# Size focusing in seeded growth of colloidal silica

## Statement

Let $\bar R$ be the number-mean radius of a silica sol and $s$ the number-weighted standard deviation of its radii. Subscript 0 marks the seeds. The sol grows by deposition from a solution whose supersaturation is at each moment the same for all particles.

- **Surface-reaction control.** Every particle has the same radial growth rate, and
$$s=s_0,\qquad \frac{s}{\bar R}=\frac{s_0}{\bar R_0}\,\frac{\bar R_0}{\bar R}.$$
- **Diffusion control.** The radial growth rate varies as $1/R$, and for a narrow distribution
$$s\bar R=s_0\bar R_0,\qquad \frac{s}{\bar R}=\frac{s_0}{\bar R_0}\left(\frac{\bar R_0}{\bar R}\right)^{2}.$$

Both are limits of one law for a narrow distribution,
$$s\,(\bar R+\lambda)=s_0\,(\bar R_0+\lambda),\qquad \lambda=\frac{D}{k},\tag{1}$$
where $D$ is the diffusion coefficient of the dissolved silica and $k$ the rate constant of its deposition. Reaction control is $\lambda\gg \bar R$, and diffusion control is $\lambda\ll \bar R_0$.

## Premises

1. The particles are spheres of silica with the same molar volume $\Omega$ per mole of silicon. Their number is fixed: none form, merge or vanish.
2. Hydrolysed tetramethoxysilane is treated as one dissolved species. Far from any particle its concentration is $c_\infty(t)$, the same for all particles. The solubility $c_{\mathrm e}$ does not depend on radius, and the excess $\Delta(t)=c_\infty(t)-c_{\mathrm e}$ is never negative.
3. Each particle is fed by steady, spherically symmetric diffusion through still liquid, undisturbed by its neighbours. The motion of the particle surface is left out of the diffusion problem.
4. Deposition is of first order in the excess at the surface. The constants $D$ and $k$ are the same for all particles and at all times.

The excess may vary in time in any way that these premises allow. It may rise during a feed, fall as the particles consume silica, and vanish between feeds.

## Proof

### Step 1: growth rate of one particle

Let $c(r)$ be the concentration at distance $r$ from the centre of a particle of radius $R$, and $c_R$ its value at the surface. Steady diffusion requires
$$\frac{d}{dr}\left(r^2\frac{dc}{dr}\right)=0 .$$
The solution with $c(R)=c_R$ and $c(\infty)=c_\infty$ is
$$c(r)=c_\infty-(c_\infty-c_R)\frac{R}{r}.$$
The molar flux density into the surface is therefore
$$J=D\left.\frac{dc}{dr}\right|_{r=R}=\frac{D\,(c_\infty-c_R)}{R}.$$
Deposition consumes the same flux, $J=k(c_R-c_{\mathrm e})$. Equating the two expressions gives
$$c_R=\frac{D\,c_\infty+kR\,c_{\mathrm e}}{D+kR},\qquad J=\frac{kD\,\Delta}{D+kR}.$$
In a time $dt$ the particle gains the volume $4\pi R^2\,dR=4\pi R^2\,\Omega J\,dt$. Hence $dR/dt=\Omega J$, and division of numerator and denominator by $k$ gives
$$\frac{dR}{dt}=\frac{\Omega D\,\Delta(t)}{R+\lambda}.\tag{2}$$

The two limits follow from $J$. For $kR\ll D$ the rate becomes $\Omega k\Delta$, which does not contain $R$. For $kR\gg D$ it becomes $\Omega D\Delta/R$.

### Step 2: integration over any feeding history

Multiply (2) by $R+\lambda$ and integrate from the start of growth:
$$(R+\lambda)^2=(R_0+\lambda)^2+2Q(t),\qquad Q(t)=\Omega D\int_0^t\Delta(t')\,dt'.\tag{3}$$
The quantity $Q$ contains no property of the individual particle. All particles thus receive the same increment of $(R+\lambda)^2$.

Write $y=R+\lambda$ and take two particles, $a$ and $b$. Subtracting their equations (3) removes $Q$:
$$(y_a-y_b)(y_a+y_b)=(y_{a,0}-y_{b,0})(y_{a,0}+y_{b,0}).\tag{4}$$
Since $y_a+y_b$ does not decrease, the gap $|R_a-R_b|=|y_a-y_b|$ does not increase. The order of the radii is kept, because (3) is an increasing function of $R_0$.

### Step 3: from pairs to the standard deviation

For two particles drawn independently from the population,
$$\langle (R_a-R_b)^2\rangle=2\langle R^2\rangle-2\bar R^2=2s^2 .\tag{5}$$
Equation (4) multiplies each initial gap by $(y_{a,0}+y_{b,0})/(y_a+y_b)$. If $y_{\min}$ and $y_{\max}$ belong to the smallest and the largest particle, this factor lies between $y_{\min,0}/y_{\max}$ and $y_{\max,0}/y_{\min}$. Squaring the gaps, averaging over pairs and using (5) at both times gives
$$\frac{y_{\min,0}}{y_{\max}}\;\le\;\frac{s}{s_0}\;\le\;\frac{y_{\max,0}}{y_{\min}}.\tag{6}$$

Let $W_0$ be the full range of seed radii. By Step 2 the range at later times is at most $W_0$. Every $y$ therefore lies within $W_0$ of its mean, $\bar R_0+\lambda$ at the start and $\bar R+\lambda$ later. A distribution is called narrow when $W_0\ll\bar R_0$. Both bounds in (6) then tend to the same value,
$$\frac{s}{s_0}=\frac{\bar R_0+\lambda}{\bar R+\lambda},$$
which is (1).

### Step 4: the two limits

Under diffusion control, $\lambda\to0$ in (1) gives $s\bar R=s_0\bar R_0$. Division by $\bar R^2$ gives the inverse-square law for $s/\bar R$.

Under reaction control, the rate $\Omega k\Delta(t)$ adds the same length to every radius. A common shift leaves each difference $R_a-R_b$ unchanged, so (5) gives $s=s_0$. This step does not use narrowness. Division by $\bar R$ gives the inverse law for $s/\bar R$. $\blacksquare$

## Consequences

**Local exponent.** From (1), $s/\bar R$ is proportional to $1/[\bar R(\bar R+\lambda)]$. Its logarithmic slope is
$$-\frac{d\ln(s/\bar R)}{d\ln\bar R}=1+\frac{\bar R}{\bar R+\lambda}.$$
The exponent lies between 1 and 2 and rises as the particles grow through $\bar R=\lambda$.

**Control length from two widths.** With $q=s/s_0$, equation (1) is solved by
$$\lambda=\frac{q\bar R-\bar R_0}{1-q},\qquad \frac{\bar R_0}{\bar R}<q<1 .$$

**Several feeds.** Let $\bar R_j$ and $s_j$ be the values after feed $j$. Equation (1) holds for each feed, so the product of the successive ratios is
$$\prod_{j=1}^{n}\frac{\bar R_{j-1}+\lambda}{\bar R_j+\lambda}=\frac{\bar R_0+\lambda}{\bar R_n+\lambda}.$$
The final width depends on the first and last mean radii and on $\lambda$. It does not depend on how the growth is divided into feeds.

**Silica required.** One mole of tetramethoxysilane carries one mole of silicon. Suppose that all of it has deposited by the end of each feed. The silica per particle is $4\pi\langle R^3\rangle/(3\Omega)$, and $\langle R^3\rangle$ tends to $\bar R^3$ for a narrow distribution. Feed $j$ then needs, per mole of silica in the seeds,
$$f_j=\frac{\bar R_j^3-\bar R_{j-1}^3}{\bar R_0^3}\tag{7}$$
moles of tetramethoxysilane. If the total silica grows by a factor $M$, then $\bar R/\bar R_0=M^{1/3}$. The relative width falls by $M^{1/3}$ under reaction control and by $M^{2/3}$ under diffusion control.

## Numerical illustration: growth to 120 nm in three feeds

A model sol of high-purity silica derived from tetramethoxysilane is grown to a mean diameter of 120 nm. The seeds have an assumed mean diameter of 30 nm, and the first two feeds end at assumed mean diameters of 60 nm and 90 nm. The assumed seed population has three classes. Half of the particles have the mean radius, one quarter have a radius smaller by an assumed 1 nm, and one quarter have a radius larger by the same amount. Its standard deviation is
$$s_0=\sqrt{\tfrac14w^2+\tfrac14w^2}=\frac{w}{\sqrt2},$$
where $w$ is that radius offset. This gives $s_0=$ 0.707 nm.

The table applies the two limiting laws and (7). Widths refer to radii. The relative width is the same for diameters, since mean and standard deviation both double.

| Stage | Mean diameter (nm) | Feed $f_j$ (mol/mol seed silica) | Reaction: $s$ (nm) | Reaction: $s/\bar R$ (%) | Diffusion: $s$ (nm) | Diffusion: $s/\bar R$ (%) |
|---|---|---|---|---|---|---|
| Seeds | 30 | – | 0.707 | 4.71 | 0.707 | 4.71 |
| Feed 1 | 60 | 7 | 0.707 | 2.36 | 0.354 | 1.18 |
| Feed 2 | 90 | 19 | 0.707 | 1.57 | 0.236 | 0.524 |
| Feed 3 | 120 | 37 | 0.707 | 1.18 | 0.177 | 0.295 |

For mixed control with an assumed $\lambda$ of 15 nm, equation (1) gives a final $s$ of 0.283 nm and a relative width of 0.471 %. This lies between the two limiting results.

Step 4, the two limits of (1), is illustrated by plotting $s$ against the mean diameter for seeds with a mean diameter of 30 nm and $s_0=$ 0.707 nm, together with mixed control at $\lambda=$ 15 nm. Under reaction control $s$ keeps its initial value, while under diffusion control it falls to 0.177 nm at a mean diameter of 120 nm. The curve for mixed control runs between them.

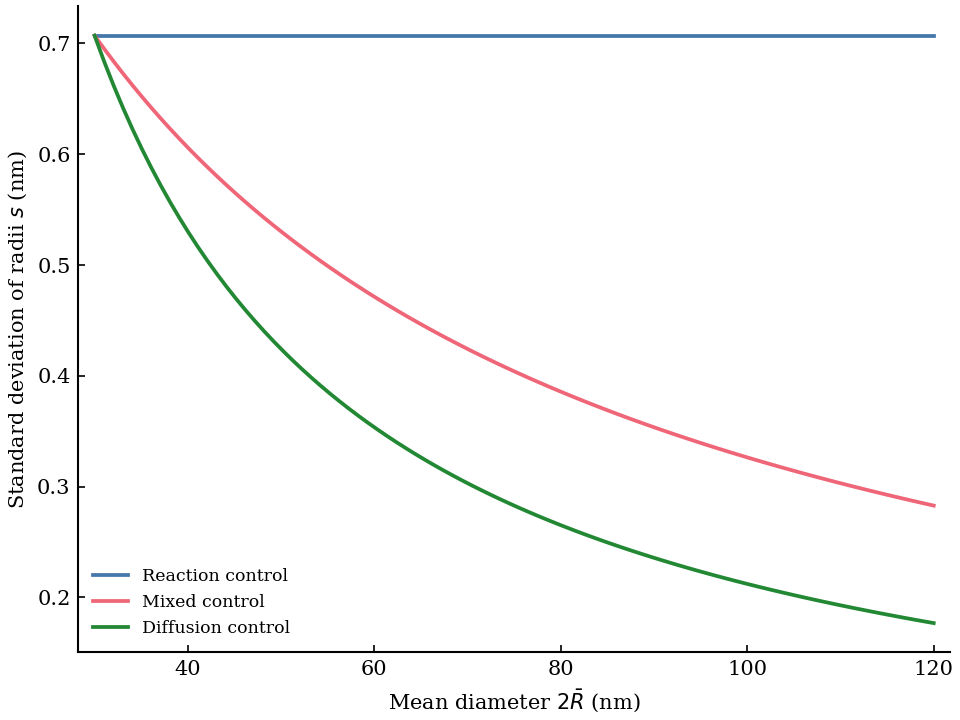

The narrow-distribution law can be checked against (3) for these three classes. Under diffusion control, $Q$ is chosen so that the mean of the three grown radii, weighted by their shares, equals the target radius. The standard deviation of the grown radii is then 0.1768 nm, against 0.1768 nm from $s\bar R=s_0\bar R_0$.

At the target size the model sol thus has a relative width of 1.18 % under reaction control and 0.295 % under diffusion control.